# Equal spacing in the ABBA comparison of two linewidth standards

Two silicon linewidth standards, A and B, are read on one drifting CD-SEM (critical-dimension scanning electron microscope) in the order A, B, B, A. Reading $i$ is

$$y_i=\mu_{s(i)}+f(t_i)+e_i ,\qquad s=(A,B,B,A).$$

Here $\mu_A$ and $\mu_B$ are the fixed widths, $f$ is a drift that adds equally to readings of either standard, and the noise terms $e_i$ are independent with mean zero and variance $\sigma^2$. The comparison is

$$D=\tfrac12(y_1+y_4)-\tfrac12(y_2+y_3)=\sum_i w_i y_i,\qquad w=\tfrac12(1,-1,-1,1),$$

an estimate of $\mu_A-\mu_B$. Bias means the expected value of $D$ minus $\mu_A-\mu_B$, so it equals $\sum_i w_i f(t_i)$.

For readings at equal spacing $\tau$, $D$ is free of constant and linear drift, has variance $\sigma^2$, and keeps the bias $2c\tau^2$ from a drift term $ct^2$. The comments below follow the assumption of equal spacing through these claims and then drop it.

## Where the spacing enters

**"Constant drift cancels."** The weights sum to zero. No time appears in this step, so the claim holds for any spacing.

**"The variance is $\sigma^2$."** Independence gives $\operatorname{Var}D=\sigma^2\sum_i w_i^2=4\sigma^2/4=\sigma^2$. Again no time appears. For fixed reading times, uneven spacing therefore leaves the variance alone and acts through the bias.

**"Linear drift cancels."** This is the first step that needs the times. Call the three gaps $g_1=t_2-t_1$, $g_2=t_3-t_2$ and $g_3=t_4-t_3$. With $t_1=0$, the mean time of the A readings is $(g_1+g_2+g_3)/2$ and that of the B readings is $g_1+g_2/2$. A drift $bt$ thus gives

$$\text{bias}=b\left(\frac{g_1+g_2+g_3}{2}-g_1-\frac{g_2}{2}\right)=\frac{b\,(g_3-g_1)}{2}.$$

The middle gap has dropped out. For $b\neq0$ the cancellation requires $g_1=g_3$ and nothing more: the two standards must share the same mean time. Equal spacing is sufficient for this, but not necessary.

**"The quadratic bias is $2c\tau^2$."** Here the middle gap does count. Let the outer gaps both be $g$ and the middle gap be $m$, and put $t=0$ halfway between the B readings. The A readings lie at $\pm(m/2+g)$ and the B readings at $\pm m/2$, so

$$\text{bias}=c\left[\left(\frac m2+g\right)^2-\left(\frac m2\right)^2\right]=c\,g\,(g+m).$$

Setting $g=m=\tau$ gives $2c\tau^2$. The factor 2 rests on the equality of all three gaps, whereas the linear cancellation rests on the equality of two.

**"The time origin does not matter."** Moving the origin changes $ct^2$ by a constant and a linear term. With $g_1=g_3=g$ both cancel, and $c\,g\,(g+m)$ stands by itself. With $g_1\neq g_3$ the linear part survives, so the split of the bias into a "linear" and a "quadratic" share depends on the origin, although their sum does not. From here on $t=0$ is the planned midpoint of the two B readings, and $b$ is the drift rate at that moment.

## The first correction

**"Suppose a reading comes late."** Let the planned times be $t_i=(-\tfrac32,-\tfrac12,\tfrac12,\tfrac32)\,\tau$ and the actual times $t_i+\varepsilon_i$. For a twice continuously differentiable drift, Taylor expansion gives

$$\text{bias}=\sum_i w_i f(t_i)+\sum_i w_i f'(t_i)\,\varepsilon_i+O(\varepsilon^2).$$

The first sum is the bias of the planned sequence. The second is the first correction: each timing error is multiplied by the drift rate at its own reading and by the weight of that reading.

**"A delay moves every later reading."** If a pause $\delta$ falls in one gap, every later reading shifts by $\delta$. For $f=a+bt+ct^2$ the planned drift rates at readings 2, 3 and 4 are $b-c\tau$, $b+c\tau$ and $b+3c\tau$. Adding the shifted readings with their weights gives these first corrections:

- Pause in the first gap: $\tfrac12\delta\,[-(b-c\tau)-(b+c\tau)+(b+3c\tau)]=\tfrac12\delta\,(3c\tau-b)$.
- Pause in the middle gap: $\tfrac12\delta\,[-(b+c\tau)+(b+3c\tau)]=c\tau\delta$.
- Pause in the last gap: $\tfrac12\delta\,(b+3c\tau)$.

The rate $b$ enters with the factors $-\tfrac12$, $0$ and $+\tfrac12$. These are the sums of the weights of all readings after the pause.

**"How much is left after the first order?"** For a pause in the last gap and a quadratic drift, the expansion ends at second order:

$$\text{bias}=2c\tau^2+\tfrac12\delta\,(b+3c\tau)+\tfrac12c\,\delta^2 .$$

## Its size on the drifting CD-SEM

**"Put in numbers."** Take a planned spacing of 60 s and one pause of 45 s. The model tool has an assumed drift rate $b$ = 0.002 nm/s, an assumed curvature coefficient $c$ = 1 × 10⁻⁶ nm/s² and an assumed noise $\sigma$ = 0.1 nm per reading. The sizes below belong to this model.

The planned sequence has the bias $2c\tau^2$ = 0.00720 nm. The pause adds, to first order:

| Gap with the pause | First correction | Value (nm) |
|---|---|---|
| first (A to B) | $\tfrac12\delta(3c\tau-b)$ | −0.0410 |
| middle (B to B) | $c\tau\delta$ | 0.00270 |
| last (B to A) | $\tfrac12\delta(b+3c\tau)$ | 0.0491 |

In either outer gap the pause adds a bias larger in size than the whole quadratic bias of the planned sequence. In the middle gap it adds less than that bias. If a pause must be taken in this model, the middle gap is the place for it.

The first, middle and last gaps are compared as places for a single pause by plotting the full bias, second order included, against the pause length $\delta$, with $\tau$ = 60 s, $b$ = 0.002 nm/s and $c$ = 1 × 10⁻⁶ nm/s² held fixed. From the common planned value, the bias climbs steeply for a pause in the last gap and only slightly for one in the middle gap. In the first gap a short pause offsets the planned bias, but a longer one drives it far below zero.

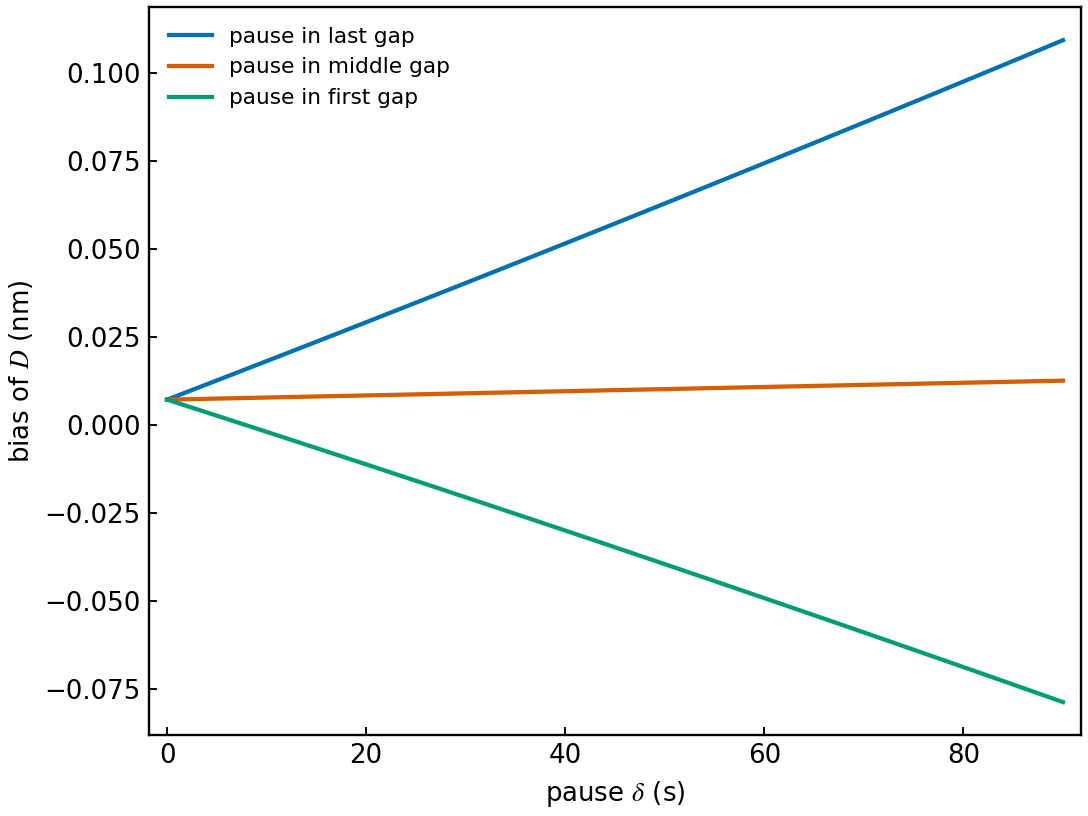

For the pause in the last gap, the first correction is 0.490 times the standard deviation of $D$. The second-order term is 0.00101 nm, and the full bias is 0.0573 nm.

**"Repeat the block and average."** Let the drift be linear, and let each of $N$ blocks have the same pause in its last gap and independent noise. The standard deviation of the mean is $\sigma/\sqrt N$, while the bias stays at $b\delta/2$ = 0.0450 nm. The two are equal at

$$N=\left(\frac{2\sigma}{b\,\delta}\right)^2,$$

which is 4.94 here. Beyond this number the bias exceeds the standard deviation. Averaging reduces the noise, but it does not restore the missing symmetry.

**"The gaps merely scatter."** Now let the gaps be random, with equal means, independent deviations of standard deviation $s$, and no dependence on the reading noise. For linear drift the bias of a single block, $b(g_3-g_1)/2$, has mean zero and variance $b^2(2s^2)/4$. Hence

$$\operatorname{Var}D=\sigma^2+\tfrac12b^2s^2 .$$

A systematic difference between the outer gaps is a bias; a random one is extra variance. With an assumed $s$ = 20 s, the standard deviation of $D$ rises from 0.1 nm to 0.1039 nm.

## Repair from recorded times

**"The times are known, so subtract the drift."** Return to one pause $\delta$ in the last gap, and let the actual times be recorded. The rate $b$ can be estimated from repeated readings of the same standard, because their difference contains no $\mu_A-\mu_B$. With $L=t_4-t_1=3\tau+\delta$ between the actual A times and $\tau$ between the B times, least squares with one width per standard and a common slope gives

$$\hat b=\frac{L\,(y_4-y_1)+\tau\,(y_3-y_2)}{L^2+\tau^2},\qquad \operatorname{Var}\hat b=\frac{2\sigma^2}{L^2+\tau^2}.$$

The corrected comparison is $D_c=D-\hat b\,\delta/2$. For linear drift its bias is zero.

**"What does the repair cost?"** $D$ is built from the sums $y_1+y_4$ and $y_2+y_3$, and $\hat b$ from the differences of the same pairs. For independent noise of equal variance, these sums and differences are uncorrelated. The variances therefore add:

$$\operatorname{Var}D_c=\sigma^2\left[1+\frac{\delta^2}{2\,(L^2+\tau^2)}\right].$$

In the model the bracket exceeds one by 1.87 percent.

**"When is it worth the cost?"** For linear drift, compare mean squared errors. Without the repair the error is $\sigma^2+b^2\delta^2/4$; with it, the error is $\operatorname{Var}D_c$. For $\delta\neq0$ the common factor $\delta^2$ cancels from the comparison, and the repair wins when

$$|b|\,\sqrt{\frac{L^2+\tau^2}{2}}>\sigma .$$

The left side is 0.329 nm in the model, above the noise of 0.1 nm. The root mean squared error falls from 0.1097 nm to 0.1009 nm.

**"Does the repair also remove curvature?"** It does not. For $f=a+bt+ct^2$ the B readings lie at $\pm\tau/2$ and contribute no curvature to the slope. The A readings contribute $c(t_4^2-t_1^2)=cL\delta$ to $y_4-y_1$. The expected slope is therefore $b+c\,\delta L^2/(L^2+\tau^2)$. Subtracting $\delta/2$ times this from the full bias leaves

$$2c\tau^2+\tfrac32c\tau\delta+\frac{c\,\delta^2\tau^2}{2\,(L^2+\tau^2)} .$$

With the curvature included, the repair lowers the model's bias from 0.0573 nm to 0.0113 nm. The term in $b$ is gone. What remains is proportional to $c$, and for $\delta=0$ it returns to the $2c\tau^2$ of the equally spaced sequence.